Furnas packing limit of a two-size alumina blend

PROBLEM

A thermal encapsulant consists of resin and two alumina powders, modelled as solid spheres of diameters d_c = 45 µm (coarse) and d_f = 2 µm (fine). Each powder on its own packs to the volume fraction m = 0.62, an assumed value. The densities are also assumed: ρ_a = 3.9 g/cm³ for the alumina and ρ_r = 1.2 g/cm³ for the resin. Results that rest on these three values belong to the model.

A batch has the volume V = 200 cm³ and is to contain the filler volume fraction φ = 0.75.

(a) Can a fine sphere pass between three coarse spheres that touch one another?
(b) What is the highest filler fraction of a two-size blend, and which coarse share gives it?
(c) Which masses of coarse filler, fine filler and resin make up the batch at that share?
(d) Which range of coarse shares permits the required filler fraction? What happens at a coarse share of 0.9?
(e) How many size classes are needed for a packing limit of at least 0.93?
(f) Does the recipe from (c) still fit if m is lower by 0.02?

CONVENTIONS AND PREMISES

All fractions are volume fractions unless mass is named. The filler fraction φ is the solid volume divided by the total volume of solid, resin and any air. The coarse share X is the coarse solid volume divided by the total solid volume. The volumes of resin and alumina add on mixing.

The Furnas limit rests on two premises:

1. Coarse spheres fill at most the fraction m of the total volume.
2. Fine spheres fill at most the fraction m of the space that the coarse spheres leave free. They pack there as they would alone, right up to the coarse surfaces.

Every blend that meets both conditions is taken to be attainable. The second premise describes the limit of a very small size ratio d_f/d_c. Effects of the container wall are left out of the model.

SOLUTION

(a) Passage through the narrow gap

Let the coarse radius be R. The centres of three touching spheres form an equilateral triangle of side 2R. Its centroid lies at the distance 2R/√3 from each centre. A fine sphere of radius r can move through the gap, along the line through the centroid at right angles to the triangle, if

r + R ≤ 2R/√3.

The largest diameter that passes is therefore

d_t = d_c (2/√3 − 1)
= 45 µm × 0.1547
= 6.96 µm.

The fine diameter of 2 µm is smaller, so the fine sphere passes. This establishes access to the voids. Undisturbed packing inside them remains premise 2.

(b) Highest filler fraction and best coarse share

In a unit of total volume, the coarse solid takes up Xφ and the fine solid (1 − X)φ. Premise 1 gives

Xφ ≤ m, hence φ ≤ m/X.

The space left by the coarse spheres is 1 − Xφ. Premise 2 gives

(1 − X)φ ≤ m(1 − Xφ).

Collecting the terms in φ on the left gives

φ[1 − (1 − m)X] ≤ m, hence φ ≤ m/[1 − (1 − m)X].

Both bounds must hold, so the smaller one sets the limit:

φ_max(X) = min{ m/X, m/[1 − (1 − m)X] }.

For 0 < m < 1, the first bound falls as X grows and the second rises. Their minimum is therefore greatest where they meet:

X = 1 − (1 − m)X
X* = 1/(2 − m).

Putting X* into the first bound gives the packing limit:

φ₂ = m(2 − m) = 1 − (1 − m)².

At this point the coarse spheres fill the fraction m of the volume. The fine spheres fill the fraction m of the remaining 1 − m. The void left for resin is (1 − m)².

For the model blend:

X* = 1/(2 − 0.62) = 0.7246
φ₂ = 1 − (1 − 0.62)² = 0.8556.

One powder alone reaches 0.62, which is below the required 0.75. The two-size limit lies above the required value, so the batch is possible in the model.

The number of fine spheres per coarse sphere follows from the solid volumes. Each sphere has the volume πd³/6, so

N_f/N_c = [(1 − X*)/X*] (d_c/d_f)³ = (1 − m)(d_c/d_f)³
= (1 − 0.62) × (45 µm / 2 µm)³
= 4330.

(c) Recipe for the batch

The filler volume is

V_s = φV = 0.75 × 200 cm³ = 150.0 cm³.

It divides into

coarse: V_c = X*V_s = 0.7246 × 150.0 cm³ = 108.7 cm³
fine: V_f = V_s − V_c = 41.3 cm³.

The resin takes up the rest:

V_r = V − V_s = 50.0 cm³.

Multiplication by the assumed densities gives the masses:

coarse alumina: 108.7 cm³ × 3.9 g/cm³ = 423.9 g
fine alumina: 41.3 cm³ × 3.9 g/cm³ = 161.1 g
resin: 50.0 cm³ × 1.2 g/cm³ = 60.0 g.

Both powders have the same density in the model, so X* is also the coarse share of the filler mass. The filler share of the total mass is different, because alumina and resin differ in density:

w = φρ_a/[φρ_a + (1 − φ)ρ_r] = 0.907.

A fraction quoted by mass must therefore be converted before it is compared with φ₂.

The distance from the packing limit can be expressed as a resin volume. If the filler were packed to its limit, it would occupy, voids included,

V_bed = V_s/φ₂ = 150.0 cm³ / 0.8556 = 175.3 cm³.

The batch is larger than this by

V − V_bed = 24.7 cm³.

This part of the resin is in excess of what the voids of the packed filler hold. It vanishes when φ reaches φ₂.

(d) Permitted range of the coarse share

The required φ must not exceed either bound from (b). The first bound gives the upper end of the range:

X ≤ m/φ = 0.62/0.75 = 0.827.

The second bound is rearranged for X:

1 − (1 − m)X ≤ m/φ
X ≥ (1 − m/φ)/(1 − m) = 0.456.

The batch can thus be made for coarse shares from 0.456 to 0.827. Below this range there is too much fine powder for the space between the coarse spheres. Above it, the coarse spheres alone need more than the batch volume.

The coarse share X is the horizontal axis of the plot, which shows the two bounds from (b) for m = 0.62. At each X the lower curve is the limit φ_max, which is greatest where the curves cross, at X* = 0.7246. Between the two marked shares, both curves lie above the required φ = 0.75.

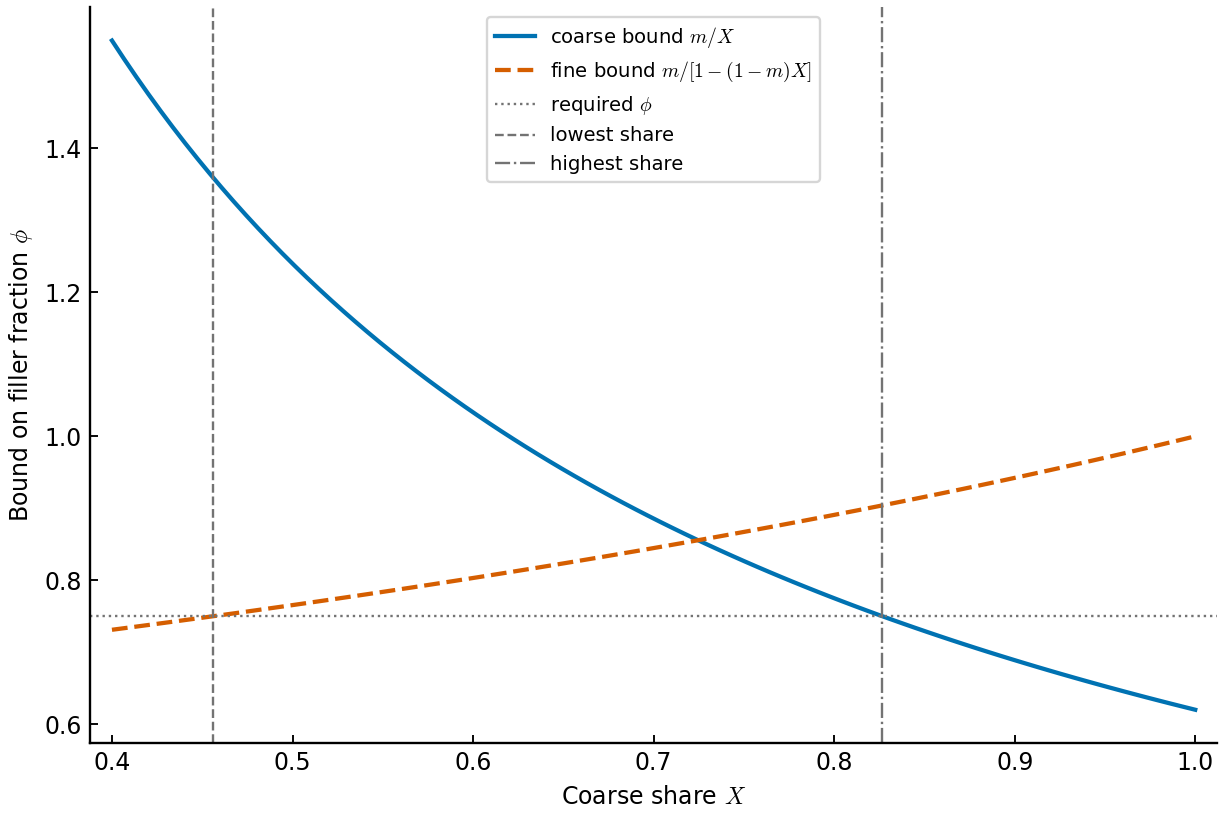

A coarse share of 0.9 lies above the range. With the same filler volume V_s, the coarse spheres need at least the total volume

V_min = XV_s/m = 0.9 × 150.0 cm³ / 0.62 = 217.7 cm³.

Solid and resin together supply V = 200 cm³. The missing volume is at least

V_min − V = 17.7 cm³,

and it remains as air if no resin is added. Whether air or resin fills it, the filler fraction is at most

m/X = 0.62/0.9 = 0.689.

The total filler volume is the same in both recipes. The changed division between coarse and fine is what makes the second one fail.

(e) More size classes

Number the classes from the coarsest to the finest, and let φ_k be the highest filler fraction with k classes. Let each further class fill at most the fraction m of the space left by all coarser ones. A full filling gives

φ_(k+1) = φ_k + m(1 − φ_k).

Subtracting both sides from 1 gives the remaining void:

1 − φ_(k+1) = (1 − m)(1 − φ_k).

Each class multiplies the void by 1 − m. Starting from an empty volume, φ₀ = 0, n classes reach

φ_n = 1 − (1 − m)ⁿ.

This is an upper limit under the stated premise. The sum φ_k + m(1 − φ_k) = m + (1 − m)φ_k grows with φ_k, so a less complete filling at an earlier stage cannot raise the final total.

The condition φ_n ≥ 0.93 becomes (1 − m)ⁿ ≤ 1 − 0.93. Taking logarithms, and reversing the inequality on division by the negative number ln(1 − m), gives

n ≥ ln(1 − 0.93)/ln(1 − 0.62) = 2.75.

The smallest whole number is n = 3, with the limit

φ₃ = 1 − (1 − 0.62)³ = 0.9451.

If the third class keeps the size ratio of the first two, its diameter is

d₃ = d_f²/d_c = (2 µm)²/(45 µm) = 88.9 nm.

The k-th class contributes m(1 − m)^(k−1) to the total volume. Its share of the solid is therefore

x_k = m(1 − m)^(k−1)/φ_n.

For three classes, from coarse to fine, the shares are 0.656, 0.249 and 0.0947. The coarse share is lower than in the two-class blend because the same coarse skeleton now belongs to a larger total solid volume.

(f) Effect of a lower single-powder packing

Let both powders pack to m′ = m − 0.02 = 0.60. The two-class limit becomes

φ₂′ = 1 − (1 − m′)² = 0.840.

The best coarse share shifts to

1/(2 − m′) = 0.714.

The recipe from (c) keeps the share X* = 0.7246, which now lies above the best share. The coarse bound is then the smaller of the two, and the recipe can reach

φ_max = m′/X* = 0.60/0.7246 = 0.828.

This exceeds the required 0.75. The recipe still fits, with a smaller margin than before.

RESULT

Under the Furnas premises, the blend of 45 µm and 2 µm alumina has the packing limit φ₂ = 0.8556 at a coarse share of 0.7246 of the solid. The batch of 200 cm³ needs 423.9 g of coarse alumina, 161.1 g of fine alumina and 60.0 g of resin.